APPENDIX. A DEPLETING, WELL-MIXED DOPANT SOURCE ON SILICON

Conventions. Silicon fills x > 0 and is undoped at t = 0. A doped film of constant thickness h covers it, and the film's outer face is closed to dopant. C(x,t) is the dopant concentration in silicon (atoms per volume) and D its diffusivity, taken as constant. Subscripts x and t denote partial derivatives. At the interface the two sides are in local equilibrium with a constant segregation ratio m = (concentration in film)/(concentration in silicon). C0 is the value of C at the interface at the start, so the film begins at the concentration mC0. The following abbreviations are used throughout:

ξ = x/(2√(Dt)),  σ = √(Dt)/a,  E(z) = exp(z²) erfc(z),

where the length a is defined in Problem 1. In Problems 1 to 6 the film is well mixed: its concentration is uniform at every instant. Problem 7 derives this premise from fast diffusion inside the film.

PROBLEM 1. The boundary condition

Express the film's dopant content per area through C(0,t), and find the condition that C obeys at x = 0.

Solution. The film concentration is mC(0,t) throughout the thickness h. The content per area is therefore

mhC(0,t) = aC(0,t),  with a = mh.

The length a is the thickness of silicon that would hold the film's content at the interface concentration. Dopant leaves the film through the interface alone, with the flux −DC_x(0,t) in the direction of +x. The film's loss equals this flux:

a C_t(0,t) = D C_x(0,t).  (1)

The profile falls into the silicon, so C_x(0,t) is negative and the interface concentration drops with time. The full problem is C_t = DC_xx for x > 0, condition (1), C → 0 as x → ∞, C(x,0) = 0 for x > 0, and C(0,t) → C0 as t → 0.

The inventory of film and silicon together stays at its initial value:

aC(0,t) + ∫₀^∞ C dx = aC0.  (2)

This follows from the diffusion equation, since the time derivative of the integral is −DC_x(0,t), which cancels the right side of (1).

PROBLEM 2. A combination with a closed boundary

Condition (1) contains a time derivative. Show that w = C − aC_x obeys the diffusion equation with a closed boundary at x = 0, find its dose, and propose a form for w.

Solution. The diffusion equation is linear with constant D, so C_x solves it whenever C does, and so does w. For t > 0 the solution is smooth up to the boundary, and C_t in (1) may be replaced by DC_xx. This gives aC_xx = C_x at x = 0, hence

w_x(0,t) = C_x(0,t) − aC_xx(0,t) = 0.

No flux of w crosses x = 0. Its dose is

∫₀^∞ w dx = ∫₀^∞ C dx − a[C]₀^∞ = ∫₀^∞ C dx + aC(0,t) = aC0,

by (2). The dose of w is thus the whole inventory, including the part that is still in the film. At t = 0 this inventory sits at the boundary. The corresponding instantaneous-source solution on a half-space with a closed face is

G(x,t) = [aC0/√(πDt)] exp(−x²/(4Dt)).  (3)

Its integral over x > 0 is aC0, because ∫₀^∞ exp(−x²/(4Dt)) dx = √(πDt). We take w = G as a trial. Problem 3 shows that the C obtained from it meets every condition and is the one solution.

PROBLEM 3. The concentration profile

Solve C − aC_x = G for the C that stays bounded as x → ∞. Verify the conditions of Problem 1 and prove uniqueness.

Solution. Multiplication by exp(−x/a) turns the left side into a derivative:

−a ∂/∂x [C exp(−x/a)] = G exp(−x/a).

Integrate from x to infinity, where C exp(−x/a) vanishes, and insert (3):

C(x,t) = [C0/√(πDt)] exp(x/a) ∫ₓ^∞ exp(−y²/(4Dt) − y/a) dy.

Completing the square,

y²/(4Dt) + y/a = (y + 2Dt/a)²/(4Dt) − Dt/a².

The substitution u = (y + 2Dt/a)/(2√(Dt)) gives dy = 2√(Dt) du and the lower limit ξ + σ. The integral equals exp(Dt/a²) √(πDt) erfc(ξ + σ), so that

C(x,t) = C0 exp(x/a + Dt/a²) erfc( x/(2√(Dt)) + √(Dt)/a ).  (4)

Since x/a = 2ξσ and Dt/a² = σ², the exponent is (ξ + σ)² − ξ². The same result therefore reads

C = C0 exp(−ξ²) E(ξ + σ).  (5)

Verification. With y = x + v the integral form becomes C = (1/a) ∫₀^∞ exp(−v/a) G(x + v,t) dv. This is a superposition of shifted solutions of the diffusion equation, so C solves it as well. Differentiating C − aC_x = G and using G_x(0,t) = 0 gives C_x = aC_xx at x = 0, which is condition (1). For the initial state, note that E(0) = 1 and that E decreases with its argument (Problem 4). Hence 0 < C ≤ C0 exp(−ξ²), which tends to zero at every fixed x > 0 as t → 0. At x = 0 the value is C0E(σ), which tends to C0.

Uniqueness. Let v be the difference of two solutions that are smooth for t > 0, decay with their derivatives as x → ∞, and have the same initial state in the sense that ∫₀^∞ v² dx and v(0,t) tend to zero as t → 0. Define

N(t) = ½ ∫₀^∞ v² dx + ½ a v(0,t)².

Integration by parts gives −Dv(0,t)v_x(0,t) − D∫₀^∞ v_x² dx for the derivative of the first term. Condition (1) gives +Dv(0,t)v_x(0,t) for the second. Together,

dN/dt = −D ∫₀^∞ v_x² dx ≤ 0.

N starts from zero, cannot be negative and cannot grow. It remains zero, and the two solutions coincide.

PROBLEM 4. Interface value, transferred dose and the function E

Find C(0,t) and the dose Q(t) in the silicon. Derive the properties of E that control the early and late limits.

Solution. Setting ξ = 0 in (5) and using (2),

C(0,t) = C0 E(σ),  Q(t) = aC0 [1 − E(σ)].  (6)

E(σ) is both the relative interface concentration and the fraction of dopant left in the film. Half of the dopant has left when E(σ) = 1/2, that is at σ = 0.769.

Put u = z + v in the definition of erfc(z). This gives

E(z) = (2/√π) ∫₀^∞ exp(−v² − 2zv) dv.  (7)

Four properties follow for z ≥ 0.

(i) E(0) = 1, and E is positive and decreasing.

(ii) For z > 0, the inequality 1 − v² ≤ exp(−v²) ≤ 1 under the integral gives
[1/(√π z)] [1 − 1/(2z²)] ≤ E(z) ≤ 1/(√π z).

(iii) Differentiating the definition gives E′ = 2zE − 2/√π. With 0 < E ≤ 1 this lies between −2/√π and 2z − 2/√π. Integration from zero yields
1 − 2z/√π ≤ E(z) ≤ 1 − 2z/√π + z².

(iv) ln E is convex. By (7), E is an integral of exponentials in z with positive weight, and the Cauchy–Schwarz inequality gives E((z₁ + z₂)/2)² ≤ E(z₁)E(z₂). Since E is continuous, this midpoint inequality implies convexity of the logarithm.

PROBLEM 5. The early limit: a fixed source

Show that (5) tends to the fixed-source profile C_F = C0 erfc(ξ) as σ → 0, and find the depth at which the relative deviation is largest.

Solution. Since erfc(ξ) = exp(−ξ²)E(ξ), the ratio of the two profiles is

C/C_F = E(ξ + σ)/E(ξ).  (8)

As σ → 0 at fixed ξ, this tends to 1. The first correction follows from E′:

C/C0 = erfc(ξ) − 2σ [exp(−ξ²)/√π − ξ erfc(ξ)] + terms of order σ².

The ratio (8) is at most 1, because E decreases. Its logarithm is ln E(ξ + σ) − ln E(ξ), which does not decrease with ξ, because ln E is convex. The smallest ratio therefore occurs at the interface, where it equals E(σ):

E(σ) ≤ C/C_F ≤ 1 at every depth.  (9)

One number, E(σ), thus bounds the relative deviation of the fixed-source profile at all depths. By property (iii) the deviation is at most 2σ/√π. The same property and (6) give the early dose

Q ≈ aC0 · 2σ/√π = 2C0 √(Dt/π).

The length a has dropped out: to this order the silicon does not register how much dopant the film holds.

The deep tail behaves in the same way at any fixed time. Property (ii), used for the numerator, together with E(ξ) ≤ 1/(√π ξ) gives

C/C_F ≥ [ξ/(ξ + σ)] [1 − 1/(2(ξ + σ)²)].

The right side tends to 1 as ξ → ∞ at fixed σ. However far the film is depleted, the far tail approaches the profile of a source held at C0.

PROBLEM 6. The late limit: a fixed dose

Show that (5) tends to the Gaussian G of dose aC0 as σ → ∞ at fixed ξ. Decide whether the approach is uniform in depth.

Solution. In the present notation G = C0 exp(−ξ²)/(√π σ). Dividing (5) by it,

C/G = √π σ E(ξ + σ).  (10)

Property (ii) encloses this ratio:

[σ/(ξ + σ)] [1 − 1/(2(ξ + σ)²)] ≤ C/G ≤ σ/(ξ + σ).

Both bounds tend to 1 as σ → ∞ at fixed ξ, which proves the Gaussian limit. At fixed σ, however, both tend to zero as ξ → ∞. The approach is not uniform in depth, and the Gaussian overstates the tail by a factor that grows without bound.

Two further consequences follow.

First, C/G ≤ 1 and C/C_F ≤ 1 hold together. At every depth and time the profile lies at or below both of its limiting forms. A junction depth read from either limit is therefore an upper bound.

Second, the interface value and the dose converge at different rates. At ξ = 0 the relative deviation of C from G is at most 1/(2σ²). The fraction of dopant still in the film is E(σ), which approaches 1/(√π σ). A Gaussian that fits the interface well can thus still overstate the dose in the silicon noticeably; Problem 8 gives numbers.

PROBLEM 7. Why fast diffusion in the film makes it well mixed

Let the film have a finite constant diffusivity D_f and a uniform initial concentration mC0. Find C(0,t), and recover (6) as D_f/D → ∞.

Solution. Let z run from the closed outer face (z = 0) to the interface (z = h). With the Laplace variable p, the transformed film concentration is mC0/p + B cosh(qz), where q = √(p/D_f). The transformed profile in silicon is A exp(−x√(p/D)). Segregation and continuity of flux at the interface require

mA = mC0/p + B cosh(qh),
−D_f qB sinh(qh) = √(Dp) A.

Eliminating B gives

A = C0 / ( p [1 + r coth(qh)] ),  r = (1/m) √(D/D_f).  (11)

Here qh = ra√(p/D). For large p, coth(qh) → 1 and pA → C0/(1 + r). The interface thus starts at C0/(1 + r), below C0.

To invert (11), place the branch cut along negative p. The real part of coth is positive when its argument has a positive real part, so A has no poles off the cut. Near p = 0, A varies as p^(−1/2), and a small circle around the origin contributes nothing. On the two edges of the cut, write p = −Dw²/a². Then coth(qh) becomes −i cot(rw) on the upper edge and +i cot(rw) on the lower, and the two edges combine to

C(0,t)/C0 = (2/π) ∫₀^∞ exp(−σ²w²) g(w) dw/w,
g(w) = r cot(rw) / [1 + r² cot²(rw)].  (12)

Let D_f/D → ∞ at fixed m, h, D and t > 0. Then r → 0 at fixed σ, and r cot(rw) → 1/w, so g/w → 1/(1 + w²). For small r the function g/w is bounded when w < 1, and its magnitude is at most 1/(2w) beyond. With the factor exp(−σ²w²) the limit may therefore be taken under the integral:

C(0,t)/C0 → K(σ²),  K(τ) = (2/π) ∫₀^∞ exp(−τw²)/(1 + w²) dw.

Differentiation gives d[exp(−τ)K]/dτ = −exp(−τ)/√(πτ), which is also the derivative of erfc(√τ). Both functions equal 1 at τ = 0. Hence K(σ²) = E(σ), in agreement with (6).

PROBLEM 8. An arsenic-doped polysilicon film

A polysilicon film of thickness 100 nm contains 2 × 10²⁰ cm⁻³ of arsenic. The model assumes a segregation ratio m = 2, a diffusivity in silicon D = 10⁻¹⁴ cm²/s and a diffusivity in the film D_f = 10⁻¹¹ cm²/s, all constant during the anneal. The substrate has a uniform acceptor concentration of 10¹⁷ cm⁻³. For an anneal of 1800 s find (a) the source parameters and the effect of the finite D_f, (b) the transferred dose, (c) the times at which the two limits apply, and (d) the junction depth, defined as the depth where the arsenic and acceptor concentrations are equal. The results are those of the model with these assumed parameters.

Solution. (a) The source length is a = mh = 200 nm. The initial interface concentration is the film concentration divided by m, C0 = 1.00 × 10²⁰ cm⁻³. The inventory is aC0 = 2.00 × 10¹⁵ cm⁻².

The anneal gives √(Dt) = 42.4 nm and σ = 0.212. The film parameter is r = 0.0158, and the interface starts at 0.984 C0. At the end of the anneal, equation (12) gives C(0,t)/C0 = 0.79925, while the well-mixed result E(σ) is 0.79935. The relative difference is 1.3 × 10⁻⁴, and the well-mixed formula is used from here on.

(b) By (6) the interface concentration has dropped to 7.99 × 10¹⁹ cm⁻³. The silicon has received Q = 4.01 × 10¹⁴ cm⁻², a fraction 0.201 of the inventory. Half of the inventory would be transferred after 2.37 × 10⁴ s.

(c) Choose a relative tolerance of 0.05. By (9) the fixed-source profile meets it at every depth as long as E(σ) ≥ 1 − 0.05. This means σ ≤ 0.0461, or

t ≤ 85.1 s.

For the Gaussian, apply the tolerance at the interface, where (10) gives C/G = √π σE(σ). Substituting v = s/(2σ) in (7) turns this ratio into ∫₀^∞ exp(−s − s²/(4σ²)) ds, which increases with σ. The tolerance is met from σ = 2.94 onward, or

t ≥ 3.45 × 10⁵ s.

The chosen anneal lies between the two times, so neither limit meets the tolerance at the interface. At the later time the film still holds a fraction 0.182 of the dopant, more than the tolerance, as the second consequence in Problem 6 indicates.

The anneal time t is varied in the plot of C(0,t)/C0, with a = 200 nm and D = 10⁻¹⁴ cm²/s held fixed; the fixed-source and Gaussian values are drawn for comparison. The interface concentration stays below both, leaving the fixed-source value at early times and approaching the Gaussian at late times. The vertical lines mark the two times found above for the tolerance of 0.05, and between them neither limit meets it at the interface.

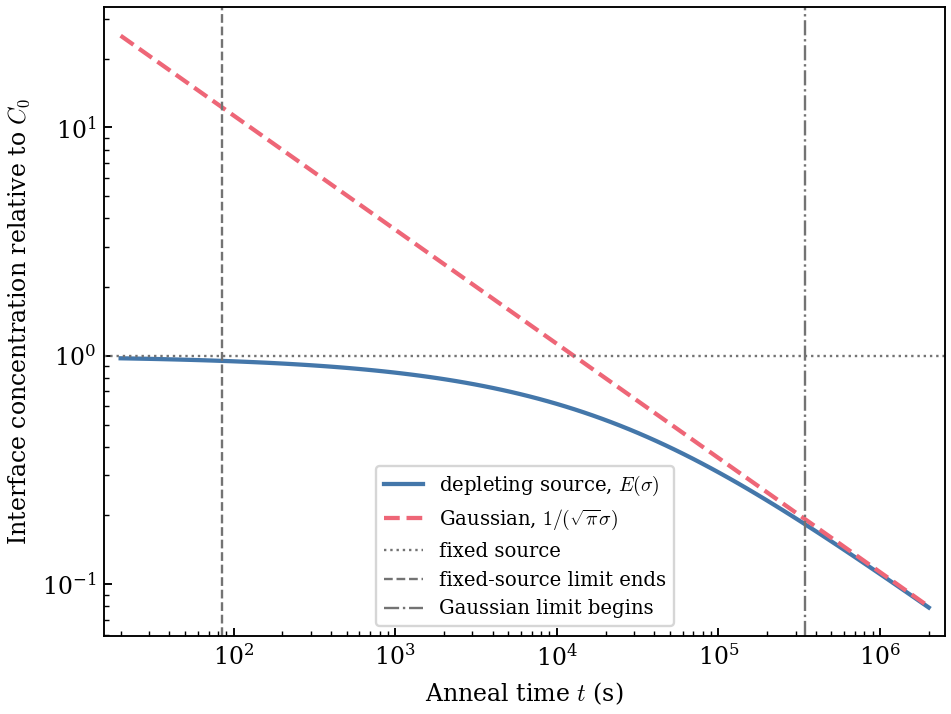

The passage from one limit to the other at the interface is shown below. The third column is also the fraction left in the film.

t (s) | σ | C(0,t)/C0 | C(0,t)/G(0,t)
60 | 0.0387 | 0.958 | 0.0657
1800 | 0.212 | 0.799 | 0.301
36000 | 0.949 | 0.442 | 0.743
360000 | 3 | 0.179 | 0.952

(d) The junction lies where C/C0 equals the ratio of the acceptor concentration to C0, which is 0.00100. Equation (5) becomes

exp(−ξ²) E(ξ + σ) = 0.00100.

Its root is ξ = 2.31, and the junction depth is x = 2ξ√(Dt) = 196 nm.

The fixed-source profile would give erfc(ξ) = 0.00100 and a depth of 197 nm. The Gaussian would give ξ² = ln[1/(0.00100 √π σ)] and a depth of 238 nm. Both exceed the depth from (5), as Problem 6 requires. The Gaussian lies further off. It places the whole inventory in the silicon, while the film still holds a fraction 0.799 of it. Its interface value, 2.66 × 10²⁰ cm⁻³, even exceeds the initial value C0, which the depleting source cannot do.